Optimum ion energy for subplanted interstitials in a growing film

An ion that strikes a growing film can push a surface atom into an interstitial site below the surface. The same ion heats its surroundings, and the heat lets interstitials return to normal sites. Both effects grow with ion energy, but at different powers, so the retained interstitial density has a maximum. This page derives its position for carbon grown by sputter deposition with an argon ion beam on the film.

1. Symbols and premises

E is the kinetic energy of an ion at impact. J is the ion flux and F the net flux of film atoms, both per unit area and time. "Net" means arriving atoms minus atoms sputtered away from the film. The ratio is φ = F/J. N is the number of film atoms per unit volume, f the fraction of them that are interstitial, and n = N f the interstitial density.

(a) Each ion implants a E^(1/2) atoms on average, with a independent of E. Arriving film atoms take normal surface sites and create no interstitials themselves.

(b) Interstitials form and relax in a layer below the surface that holds a fixed number M of atoms per unit area. The layer is well mixed, so one value of f describes it. Material left behind by the layer no longer changes.

(c) Sputtered atoms come from normal surface sites, so sputtering removes no interstitials. No argon stays in the film.

(d) Each ion turns its whole energy E into heat at one point. The heat spreads spherically in a medium with constant thermal diffusivity κ and heat capacity 3kB per atom. The temperature before impact is set to zero, and the heated region that matters lies within the layer.

(e) At temperature T an interstitial relaxes at the rate ν exp(−E₀/(kB T)), with attempt frequency ν and activation energy E₀. Relaxations in one spike are counted with the value of f before the impact.

(f) F, J, N, a, κ, ν and E₀ are held fixed while E is varied.

2. Relaxation per ion: the power 5/3

Under premise (d) the temperature at distance r and time t after impact is the point-source solution of the heat equation. Division of the energy by the heat capacity per volume, 3N kB, gives

kB T = [E/(3N)] (4πκt)^(−3/2) exp(−r²/(4κt)).

The number of relaxations caused by one ion is the rate per interstitial, times the interstitial density, integrated over space and time:

W = f N ν ∫dt ∫4πr² dr exp(−E₀/(kB T)).

Define a length ℓ by ℓ³ = E/(3N E₀), and scaled variables by r = ℓρ and t = ℓ²τ/κ. The temperature becomes

kB T = E₀ (4πτ)^(−3/2) exp(−ρ²/(4τ)),

so the exponent E₀/(kB T) no longer contains E. The volume element supplies ℓ³ and the time element ℓ²/κ. Hence

W = f N ν (ℓ⁵/κ) S,

S = ∫dτ ∫4πρ² dρ exp[−(4πτ)^(3/2) exp(ρ²/(4τ))],

with both integrals from 0 to ∞. Since ℓ⁵ is proportional to E^(5/3), so is W.

The number S follows in three steps.

First, put ρ = 2τ^(1/2) s. Then 4πρ² dρ = 32π τ^(3/2) s² ds, and the inner exponential becomes exp(s²).

Second, put w = (4πτ)^(3/2). Then τ^(3/2) dτ = (2/3)(4π)^(−5/2) w^(2/3) dw, and

∫w^(2/3) exp(−w exp(s²)) dw = Γ(5/3) exp(−5s²/3).

Third, the remaining Gaussian integral is

∫s² exp(−5s²/3) ds = (π^(1/2)/4)(3/5)^(3/2).

The product of all factors is

S = Γ(5/3)(3/5)^(3/2)/(6π) = 0.0223.

Insert ℓ and collect the constants:

W = f k E^(5/3), k = β p/E₀^(5/3),

β = S/3^(5/3) = 0.00357, p = ν/(κ N^(2/3)).

Both β and p are pure numbers. The constant k therefore has the dimension energy^(−5/3), and k E^(5/3) is a pure number: the relaxations per ion divided by f.

3. Balance of interstitials in the layer

The layer contains M f interstitials per unit area. Three processes change this number.

Implantation adds J a E^(1/2) per unit area and time.

Thermal spikes remove J k E^(5/3) f.

Growth removes F f. The layer keeps M atoms per unit area while the film gains F atoms per unit area and time, so F atoms must pass out through its lower boundary. Because the layer is mixed, a fraction f of them are interstitial. These are the atoms retained in the film.

The balance is

M df/dt = J a E^(1/2) − [F + J k E^(5/3)] f.

With f = f₀ at t = 0, its solution is

f(t) = f_s + (f₀ − f_s) exp(−[F + J k E^(5/3)] t/M).

For F > 0 the exponential decays, and every starting value leads to the same steady fraction. Setting df/dt = 0 and dividing by J gives

f_s = a E^(1/2)/(φ + k E^(5/3)).

The retained density is n = N f_s. At fixed N it has the same dependence on energy.

4. Position of the maximum

Differentiate f_s by the quotient rule:

df_s/dE = a [½E^(−1/2)(φ + k E^(5/3)) − (5/3) k E^(7/6)]/(φ + k E^(5/3))².

Take ½E^(−1/2) out of the bracket. The second term becomes (10/3) k E^(5/3), and together with the first it gives

df_s/dE = a [φ − (7/3) k E^(5/3)]/[2E^(1/2)(φ + k E^(5/3))²].

The denominator is positive for E > 0. The bracket in the numerator falls steadily from φ and changes sign once, from plus to minus. There is thus one maximum, at the energy E* where k E*^(5/3) = 3φ/7:

E* = [3F/(7kJ)]^(3/5).

With k from section 2 this reads

E* = E₀ [3F/(7βpJ)]^(3/5).

The optimum energy is proportional to the activation energy of relaxation. The implantation constant a has dropped out: it sets the height of the maximum and leaves its position unchanged.

5. What holds at the maximum

At E* the denominator of f_s is φ + 3φ/7 = 10φ/7. The largest fraction is therefore

f_max = (7/10) a E*^(1/2) J/F.

Of all implanted atoms, 7/10 are buried as interstitials and 3/10 relax. This division does not depend on the material constants.

Put x = E/E*. Division of f_s by f_max gives the shape of the curve:

f_s/f_max = 10x^(1/2)/(7 + 3x^(5/3)).

For small x it rises as x^(1/2), because burial then dominates the losses. For large x it falls as x^(−7/6), because relaxation dominates. At half the optimum energy the fraction is 0.890 of its maximum, and at twice the optimum energy it is 0.856.

The ion flux also moves the maximum. Since E* is proportional to (J/F)^(−3/5), f_max is proportional to (J/F)^(7/10). Doubling J at fixed F multiplies the optimum energy by 0.660 and the largest fraction by 1.62.

6. If the net flux changes with energy

Premise (f) requires the arriving carbon flux to be adjusted so that F stays fixed when sputtering from the film changes. If the arriving flux is held fixed instead, φ depends on E. The condition for a stationary point then gains a term:

φ(E) − 2E dφ/dE = (7/3) k E^(5/3).

Where the sputter yield rises with energy, dφ/dE is negative and the left side exceeds φ(E). A maximum then lies above the value that the formula for E* gives when the net flux at that maximum is inserted.

7. Illustration: sputtered carbon with argon ion assist

Take a model carbon film that grows at a net rate of 0.2 nm/s under a beam of singly charged argon ions with current density 0.2 mA/cm². The following parameters are assumed:

atomic density N = 10²³ cm⁻³
activation energy E₀ = 3 eV
attempt frequency ν = 10¹³ s⁻¹
thermal diffusivity in the spike κ = 0.005 cm²/s
implanted atoms per ion: 0.2 at 100 eV, which fixes a

Fluxes. The net carbon flux is N times the growth rate, F = 2.00 × 10¹⁵ cm⁻² s⁻¹. The ion flux is the current density divided by the elementary charge, J = 1.25 × 10¹⁵ cm⁻² s⁻¹. Their ratio is φ = 1.60.

Relaxation. The material number is p = ν/(κ N^(2/3)) = 0.928, and βp = 0.00331.

Optimum energy:

E* = E₀ [3φ/(7βp)]^(3/5) = 73.6 eV.

Retained fraction. At E* each ion implants a E*^(1/2) = 0.172 atoms. The largest interstitial fraction is

f_max = (7/10) × 0.172/1.60 = 0.0750,

which corresponds to a density n = 7.50 × 10²¹ cm⁻³.

The maximum moves to lower ion energy and becomes higher as the ion current density increases. The curves show the steady fraction f_s against E for 0.1, 0.2 and 0.4 mA/cm², with the net growth rate held at 0.2 nm/s and the assumed parameters unchanged. The vertical line marks E* for the middle current density.

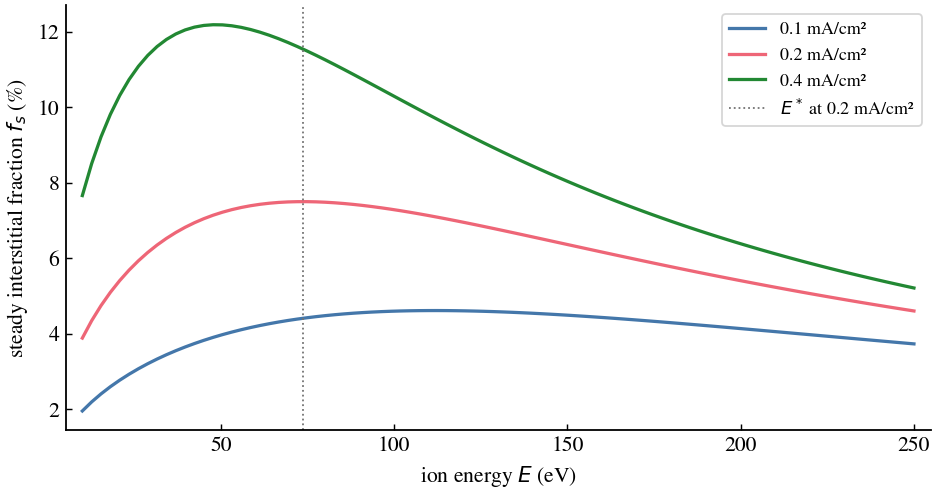

Check of the counting rule in premise (e). The centre of the spike is its hottest point at every instant. There the expected number of relaxation events per interstitial, counted without depletion, is

h = (νℓ²/κ) ∫exp[−(4πτ)^(3/2)] dτ = Γ(5/3) νℓ²/(4πκ).

At E* the length ℓ is 0.434 nm and h = 0.271. If an interstitial can relax once, its probability of doing so is 1 − exp(−h'), where h' ≤ h is the expected number at its own position. Because h' − [1 − exp(−h')] ≤ h'²/2, the linear count is too high by at most the fraction h/2, here 13.5 % of the count.

For this model film, the argon energy that retains the most interstitials is 73.6 eV, with an interstitial fraction of 7.50 %.